Dear colleague,

For your Cu(100) electrode in acetonitrile, an isodensity continuum model answers two questions: where the solvent begins, and what capacitance the layer between the metal and the ions has. I derive both answers twice, first from the fields, then from a distribution of sharp cavities and a minimum of the free energy. After that I evaluate them for a model of your cell and set out what each route assumes.

## The model and the result

The formulas are in Hartree atomic units with Gaussian electrostatics, so that $\hbar$, the electron mass and the elementary charge equal 1. Electrode charges, capacitances and free energies are per unit area. A capacitance $1/(4\pi\ell)$, with $\ell$ a length, reads $\varepsilon_0/\ell$ in SI units. The coordinate $z$ points from the metal into the liquid, a prime means $d/dz$, and everything is uniform along the surface.

**Premise 1, the tail.** Take an electron at the Fermi level with no momentum along the surface, in a flat potential that lies higher than that level by the work function $W$. It obeys $-\tfrac12\psi''=-W\psi$, whose decaying solution is $e^{-kz}$ with $k=\sqrt{2W}$. I give the whole electron density outside the metal the decay of $|\psi|^2$, with a constant prefactor:

$$n(z)=n_s\,e^{-2kz},\qquad k=\sqrt{2W}. \tag{1}$$

Here $n_s$ is the density at $z=0$, a reference plane fixed in the surface. For the purpose of defining the cavity, (1) is continued to all $z$.

**Premise 2, the cavity.** The presence of solvent is described by a shape function $s$, which goes from 0 at high electron density to 1 at low density and sets a local permittivity:

$$s=\frac12\operatorname{erfc}\!\left(\frac{\ln(n/n_c)}{\sigma\sqrt2}\right),\qquad \varepsilon=1+(\varepsilon_b-1)\,s. \tag{2}$$

The threshold density is $n_c$, the pure number $\sigma>0$ is the width of the threshold on a logarithmic scale, and $\varepsilon_b>1$ is the bulk permittivity. The cavity is that of the neutral surface and stays in place on charging.

**Premise 3, the metal.** The excess charge $q$ sits as a sheet on the image plane $z_0$, and its field vanishes behind that plane. The electrode potential $V$ is measured from its value at $q=0$, and all fields are changes from that state.

**Premise 4, the ions.** The salt gives monovalent ions, each sign with bulk number density $c$, which form an ideal solution in the mean field at temperature $T$. They are excluded from the gap $z_0<z<z_d$ and have free access to $z>z_d$, where I set $\varepsilon=\varepsilon_b$. The plane on which $n=n_c$ lies inside the gap. The inverse Debye length $\kappa$ is defined by

$$\kappa^2=\frac{8\pi c}{\varepsilon_b k_BT}. \tag{3}$$

Write $\Phi(u)=\tfrac12\operatorname{erfc}(-u/\sqrt2)$ for the cumulative standard normal distribution. The first result is that the cavity wall is an error-function step,

$$s(z)=\Phi\!\left(\frac{z-z_c}{w}\right),\qquad z_c=\frac{\ln(n_s/n_c)}{2k},\qquad w=\frac{\sigma}{2k}. \tag{4}$$

The second is that the differential capacitance $C=dq/dV$ at zero charge is that of two capacitors in series,

$$\frac1C=\frac1{C_H}+\frac1{C_D},\qquad \frac{4\pi}{C_H}=L\equiv\int_{z_0}^{z_d}\frac{dz}{\varepsilon(z)},\qquad C_D=\frac{\varepsilon_b\kappa}{4\pi}. \tag{5}$$

The upper limit $z_d$ is part of the result: the integrand is at least $1/\varepsilon_b$, so an integral carried to infinity would diverge.

## First route: substitution and the field equations

**The wall.** The logarithm of (1) is linear in $z$:

$$\ln\frac{n}{n_c}=\ln\frac{n_s}{n_c}-2kz=-2k\,(z-z_c),$$

with $z_c$ as in (4). The argument of the complementary error function in (2) is therefore $-(z-z_c)/(w\sqrt2)$ with $w=\sigma/2k$, and the definition of $\Phi$ gives (4). At $z_c$ the density equals $n_c$ and $s=1/2$. The slope of the step is

$$s'(z)=\frac{1}{w\sqrt{2\pi}}\exp\!\left[-\frac{(z-z_c)^2}{2w^2}\right],$$

which fixes the meaning of "width": $w$ is the standard deviation of this Gaussian. The threshold $n_c$ moves the wall without changing its width, and $\sigma$ changes the width without moving the midpoint.

**The gap.** Let $\phi$ be the electrostatic potential, zero in the bulk liquid and equal to $V$ at $z_0$. The field is $E=-\phi'$, the displacement is $D=\varepsilon E$, and Gauss's law reads $D'=4\pi\rho$, with $\rho$ the charge density of the ions. A pillbox around the image plane gives $D=4\pi q$ just outside it. The gap holds no ions, so $D$ keeps this value up to $z_d$, and

$$E(z)=\frac{4\pi q}{\varepsilon(z)}.$$

Integration across the gap, with $\phi_d=\phi(z_d)$, gives

$$V-\phi_d=4\pi q\int_{z_0}^{z_d}\frac{dz}{\varepsilon(z)}=4\pi qL. \tag{6}$$

The drop is proportional to the charge, and the gap capacitance is $C_H=q/(V-\phi_d)=1/(4\pi L)$.

**The diffuse layer.** Beyond $z_d$ the ions follow the Boltzmann distribution $c_\pm=c\,e^{\mp y}$, where $y=\phi/k_BT$. Their charge density is $\rho=c_+-c_-=-2c\sinh y$. Gauss's law with the constant permittivity $\varepsilon_b$ and the definition (3) becomes the Poisson–Boltzmann equation

$$y''=\kappa^2\sinh y.$$

Multiply by $y'$ and integrate inward from the bulk, where $y$ and $y'$ vanish:

$$\tfrac12\,y'^2=\kappa^2(\cosh y-1)=2\kappa^2\sinh^2\frac y2.$$

The root for which $|y|$ decreases outward is $y'=-2\kappa\sinh(y/2)$. Separating the variables gives the profile

$$\tanh\frac y4=\tanh\frac{y_d}{4}\;e^{-\kappa(z-z_d)},\qquad y_d=\frac{\phi_d}{k_BT}.$$

**The junction.** The plane $z_d$ carries no sheet of free charge, so $D$ is continuous there. On the gap side it is $4\pi q$. On the other side it is $-\varepsilon_bk_BT\,y'=2\varepsilon_b\kappa k_BT\sinh(y_d/2)$. Equating the two gives

$$q=q_*\sinh\frac{y_d}{2},\qquad q_*=\frac{\varepsilon_b\kappa k_BT}{2\pi}=2k_BT\,C_D. \tag{7}$$

Solve (7) for $\phi_d$ and insert it in (6):

$$V=4\pi qL+2k_BT\operatorname{arsinh}\frac{q}{q_*}.$$

Since the cavity stays in place, $L$ does not depend on $q$, and differentiation gives

$$\frac{dV}{dq}=\frac1{C_H}+\frac{1}{C_D\sqrt{1+(q/q_*)^2}}. \tag{8}$$

At $q=0$ this is (5). The gap is free of ions, its capacitance depends neither on the salt concentration nor on the charge, and it lies in series with the diffuse layer. These three properties are what I mean by a Stern layer.

## Second route: sharp cavities and the least free energy

This route uses neither the potential profile nor the Boltzmann distribution, and it borrows no result from the first.

**The wall.** A sharp cavity with threshold $t$ has solvent wherever $n<t$ and none elsewhere. Let the threshold be a random variable, $t=n_c\,e^{\sigma\xi}$, with $\xi$ normally distributed with mean 0 and variance 1. The probability of finding solvent at a point of density $n$ is

$$\operatorname{Prob}(t>n)=\frac1{\sqrt{2\pi}}\int_{\ln(n/n_c)/\sigma}^{\infty}e^{-\xi^2/2}\,d\xi,$$

which is the shape function (2). The smooth cavity is thus the average of a family of sharp ones.

Because the density falls monotonically, each member of the family has a single wall, at the position $Z$ where $n_se^{-2kZ}=t$, and has solvent at $z>Z$. Hence $s(z)=\operatorname{Prob}(Z<z)$, and the shape function is the cumulative distribution of the wall position. I find that distribution from its moment generating function. For real $\lambda$, with angle brackets denoting the average over $\xi$,

$$\langle e^{\lambda Z}\rangle=\left\langle\left(\frac{n_s}{t}\right)^{\lambda/2k}\right\rangle=\left(\frac{n_s}{n_c}\right)^{\lambda/2k}\left\langle e^{-\lambda\sigma\xi/2k}\right\rangle.$$

Completing the square in the Gaussian integral gives $\langle e^{a\xi}\rangle=e^{a^2/2}$ for any real $a$, so that

$$\ln\langle e^{\lambda Z}\rangle=\lambda\,\frac{\ln(n_s/n_c)}{2k}+\frac{\lambda^2}{2}\left(\frac{\sigma}{2k}\right)^2.$$

The coefficient of $\lambda$ is the mean of $Z$, the coefficient of $\lambda^2/2$ is its variance, and all higher cumulants vanish. A moment generating function that is finite around $\lambda=0$ determines its distribution, so $Z$ is normal with mean $z_c$ and standard deviation $w$. This is (4), with $z_c$ now appearing as the mean wall position.

**The free energy.** Fix the charge $q$, and treat the solvent polarisation $P(z)$ and the ion densities $c_\pm(z)=c+\delta c_\pm(z)$ as free variables. Let $D(z)$ stand for $4\pi$ times the free charge lying behind the plane $z$. Then $D=4\pi q$ in the gap, $D'=4\pi\rho$ beyond it, and overall neutrality requires $D\to0$ far from the metal. The field of the free and polarisation charges together is $D-4\pi P$.

The free-energy density has three parts. The field contributes $(D-4\pi P)^2/8\pi$. Polarising the solvent costs $P^2/2\chi$, where $\chi=(\varepsilon_b-1)s/4\pi$ is positive and $\varepsilon=1+4\pi\chi$. Each ion species, exchanged with the bulk solution, costs

$$k_BT\left[c_\pm\ln\frac{c_\pm}{c}-c_\pm+c\right]=\frac{k_BT}{2c}\,\delta c_\pm^2+O(\delta c_\pm^3).$$

The capacitance at zero charge is fixed by the terms of second order, so I keep those. With $\rho=\delta c_+-\delta c_-$ and $m=\delta c_++\delta c_-$, the two species together cost $k_BT(\rho^2+m^2)/4c$. The variable $m$ appears nowhere else, so the minimum has $m=0$. By (3), $k_BT/4c=2\pi/(\varepsilon_b\kappa^2)$, and the ionic cost becomes $D'^2/(8\pi\varepsilon_b\kappa^2)$. The free energy is then

$$F=\int_{z_0}^{\infty}\left[\frac{(D-4\pi P)^2}{8\pi}+\frac{P^2}{2\chi}\right]dz+\int_{z_d}^{\infty}\frac{D'^2}{8\pi\varepsilon_b\kappa^2}\,dz. \tag{9}$$

**Minimum over the polarisation.** At each point the bracket can be rewritten as

$$\frac{(D-4\pi P)^2}{8\pi}+\frac{P^2}{2\chi}=\frac{D^2}{8\pi\varepsilon}+\frac{\varepsilon}{2\chi}\left(P-\frac{\chi D}{\varepsilon}\right)^2,$$

as you can check by comparing powers of $P$. The last term is non-negative and vanishes for $P=\chi D/\varepsilon$. What remains is $D^2/8\pi\varepsilon$, and with $D=4\pi q$ the gap contributes $2\pi q^2L$.

**Minimum over the ions.** The region beyond $z_d$ contributes $1/(8\pi\varepsilon_b)$ times the integral of $D^2+D'^2/\kappa^2$. This integrand equals $(D+D'/\kappa)^2-(D^2)'/\kappa$. The second piece is a total derivative, and its integral is fixed by the end values $D(z_d)=4\pi q$ and $D(\infty)=0$. Adding the gap gives

$$F=2\pi q^2\left(L+\frac1{\varepsilon_b\kappa}\right)+\frac{1}{8\pi\varepsilon_b}\int_{z_d}^{\infty}\left(D+\frac{D'}{\kappa}\right)^2dz. \tag{10}$$

The remaining integral is non-negative for every arrangement of the ions. It vanishes for $D=4\pi q\,e^{-\kappa(z-z_d)}$, which meets both end conditions. The first term of (10) is therefore the minimum, $F_{\min}$.

**The capacitance.** The reversible work of adding a charge $dq$ at constant temperature is $V\,dq$. Thus $V=dF_{\min}/dq$, and

$$\frac1C=\frac{d^2F_{\min}}{dq^2}=4\pi L+\frac{4\pi}{\varepsilon_b\kappa}.$$

This is (5) again. Here the series law arises because two adjoining regions store free energies that add, each proportional to the square of the same charge.

## Evaluating the gap integral

Both routes end with $L$, which weights the wall by $1/\varepsilon$ rather than by $s$. To see where that puts the interface, set $u=(z-z_c)/w$ and split the integrand:

$$\frac1\varepsilon=\frac1{\varepsilon_b}+\left(1-\frac1{\varepsilon_b}\right)h(u),\qquad h(u)=\frac{1-\Phi(u)}{1+(\varepsilon_b-1)\Phi(u)}.$$

The function $h$ falls from 1 on the metal side to 0 in the liquid. A sharp step of the same area stands at $u=-g$, where

$$g=\int_{-\infty}^{\infty}\left[\theta(-u)-h(u)\right]du$$

and $\theta$ is the unit step function. Add and subtract $1-\Phi$ in the integrand. The combination $\theta(-u)-(1-\Phi)$ is odd in $u$ and integrates to zero, which leaves

$$g=(\varepsilon_b-1)\int_{-\infty}^{\infty}\frac{\Phi\,(1-\Phi)}{1+(\varepsilon_b-1)\Phi}\,du. \tag{11}$$

This number is positive and is a function of $\varepsilon_b$ alone. The equivalent sharp dielectric edge therefore lies closer to the metal than the midpoint of the wall, at

$$z_e=z_c-gw=\frac1{2k}\ln\frac{n_s}{n_c\,e^{g\sigma}}. \tag{12}$$

Let $u_0<0$ and $u_d>0$ be the values of $u$ at the two ends of the gap. The integral of $h$ between them is $-u_0-g+R_0-R_d$, where $R_0=\int_{-\infty}^{u_0}(1-h)\,du$ and $R_d=\int_{u_d}^{\infty}h\,du$ are the parts of the wall that the ends cut off. It follows that

$$L=(z_e-z_0)+\frac{z_d-z_e}{\varepsilon_b}+\delta,\qquad \delta=\left(1-\frac1{\varepsilon_b}\right)w\,(R_0-R_d). \tag{13}$$

To bound the remainder, use $\varepsilon\ge1$, which gives $1-h=\varepsilon_b\Phi/\varepsilon\le\varepsilon_b\Phi(u)$ and $h\le\Phi(-u)$. Integration by parts gives

$$J(a)\equiv\int_{-\infty}^{-a}\Phi(u)\,du=\frac{e^{-a^2/2}}{\sqrt{2\pi}}-a\,\Phi(-a),$$

and so

$$|\delta|\le w\left[\varepsilon_bJ(-u_0)+J(u_d)\right]. \tag{14}$$

Up to $\delta$, and provided $z_e>z_0$, the gap is a vacuum slab from $z_0$ to $z_e$ followed by a slab of bulk solvent from $z_e$ to $z_d$.

## Numbers for a model of your cell

For the metal I take $W$ = 4.73 eV, the compiled work function of Cu(100) listed by Patra (2017), and I assume that it sets the tail in the liquid as well. The other parameters are assumed: $\varepsilon_b$ = 36 for a model solvent standing in for acetonitrile, $n_s$ = 50 nm⁻³, $n_c$ = 1 nm⁻³, $\sigma$ = 0.6, $z_0$ = 0.5 Å and $z_d$ = 3 Å. The results below belong to this model and are not measured properties of copper or acetonitrile.

Equation (1) gives $k$ = 1.11 Å⁻¹. By (4) the wall is centred at $z_c$ = 1.76 Å and has the width $w$ = 0.269 Å. Equation (11) gives $g$ = 1.84, so the dielectric edge lies 0.496 Å inside the midpoint, at $z_e$ = 1.26 Å.

Compared with the cavity profile $1-s$, the integrand $1/\varepsilon$ falls closer to the metal, as the plot of both across the gap shows for $\varepsilon_b$ = 36 and this wall. The first passes through $1/2$ at $z_c$, whereas the second drops around $z_e$, because a solvent presence of only $s$ = 0.029 already halves it. The area under $1/\varepsilon$ is $L$, and most of it lies on the metal side of $z_e$.

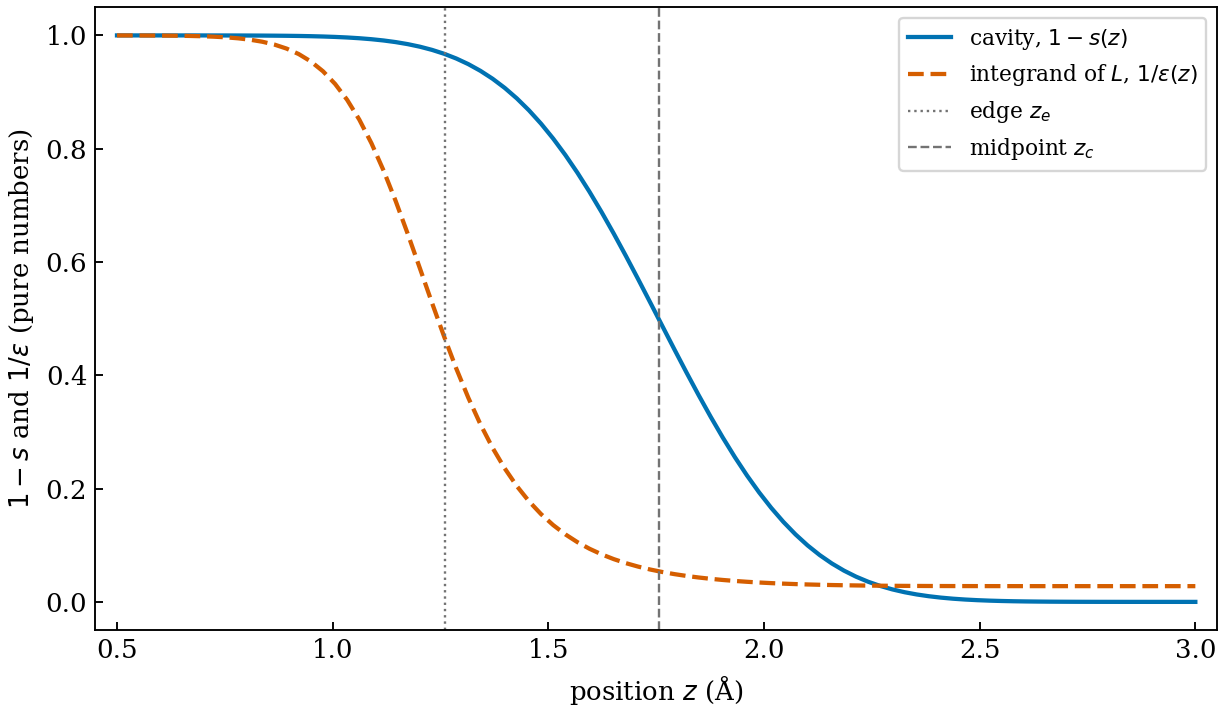

Direct integration of (5) gives $L$ = 0.808 Å and $C_H$ = 11.0 μF/cm². By (14), the two-slab form differs from this $L$ by no more than 3.1 × 10⁻⁶ Å. The vacuum slab supplies 94 percent of $L$. A sharp wall placed at $z_c$ would give 6.86 μF/cm², so the finite width raises the gap capacitance by a factor of 1.60.

At $T$ = 298 K, equations (3), (5) and (7) give the following values, with the salt concentration in molar units.

| Salt (mol/m³) | $1/\kappa$ (nm) | $C_D$ (μF/cm²) | $C$ (μF/cm²) | $q_*$ (μC/cm²) |
|---|---|---|---|---|
| 1 | 6.51 | 4.89 | 3.38 | 0.251 |
| 10 | 2.06 | 15.5 | 6.41 | 0.795 |
| 100 | 0.651 | 48.9 | 8.95 | 2.51 |

The two capacitances are equal at 5.01 mol/m³. Below that concentration the diffuse layer takes the larger share of a small applied potential, and above it the gap does.

For comparison with your data, insert (3) in (5):

$$\frac1C=4\pi L+\sqrt{\frac{2\pi k_BT}{\varepsilon_b\,c}}.$$

The model thus predicts that $1/C$ at zero charge, plotted against $c^{-1/2}$, is a straight line whose intercept gives $L$. That intercept does not determine $z_c$ and $w$ separately, because by (12) and (13) the parameters $n_c$ and $\sigma$ enter, up to $\delta$, through the product $n_ce^{g\sigma}$. If you halve $\sigma$ and multiply $n_c$ by 1.74, the midpoint moves to 1.51 Å while $C_H$ stays at 11.0 μF/cm².

## What each route assumes

**Both routes** rest on the four premises and on Coulomb's law in planar geometry, so their agreement checks the deduction and leaves the premises to be tested by your measurement. The single exponential of Premise 1 is what makes the wall an error function in $z$; for any other strictly decreasing density that passes through $n_c$, the value $s=1/2$ is still reached where $n=n_c$. The series law (5) does not use the shape of the wall, and it holds for any fixed positive profile $\varepsilon(z)$ in an ion-free gap. The planes $z_0$ and $z_d$ are inputs to both routes, and neither derives them.

**The first route** assumes the local, linear relation $D=\varepsilon E$ at every field strength considered, a Boltzmann distribution of the ions in the mean potential, and continuity of $\phi$ and $D$ at $z_d$. It makes no expansion in the charge, so within those assumptions it yields (8) at any $q$. It thereby also gives the range of (5): the diffuse capacitance exceeds $C_D$ by the factor $\sqrt{1+(q/q_*)^2}$, and (5) is the form for $|q|\ll q_*$. The absence of ions from the gap enters at the step where $D$ is taken to be constant.

**The second route** assumes that equilibrium is the minimum of a free energy with a local, quadratic cost of polarisation and an ideal entropy of the ions. It expands that entropy to second order, so it yields the capacitance at zero charge. The relation $D=\varepsilon E$ is a consequence here, since $P=\chi D/\varepsilon$ gives $E=D-4\pi P=D/\varepsilon$. The random threshold is a way of writing the function (2) and asserts nothing about fluctuations of the liquid. The average is taken over $s$ before the free energy is formed, as Premise 2 requires.

Because it is a minimum principle, the second route also gives inequalities when Premise 4 is relaxed. Suppose first that the permittivity keeps the profile (2) beyond $z_d$, where it then lies between $\varepsilon(z_d)$ and $\varepsilon_b$. The term $D^2/8\pi\varepsilon$ decreases as $\varepsilon$ increases, and the ionic cost does not depend on $\varepsilon$. The minimum is therefore bracketed by those of two uniform media, for which the diffuse capacitance varies as the square root of the permittivity. Hence $1/C_D$ rises by a fraction no greater than $\sqrt{\varepsilon_b/\varepsilon(z_d)}-1$, which is 9.2 × 10⁻⁷ for the parameters above.

Suppose instead that ions of both signs are admitted to the gap with equal accessibility, so that the uncharged state stays free of fields. Every arrangement allowed in (9) remains allowed at the same cost, and new ones are added. The minimum at fixed $q$ cannot rise, so the capacitance cannot fall. For such a model the series value (5) is a lower bound on the capacitance at zero charge.

With best wishes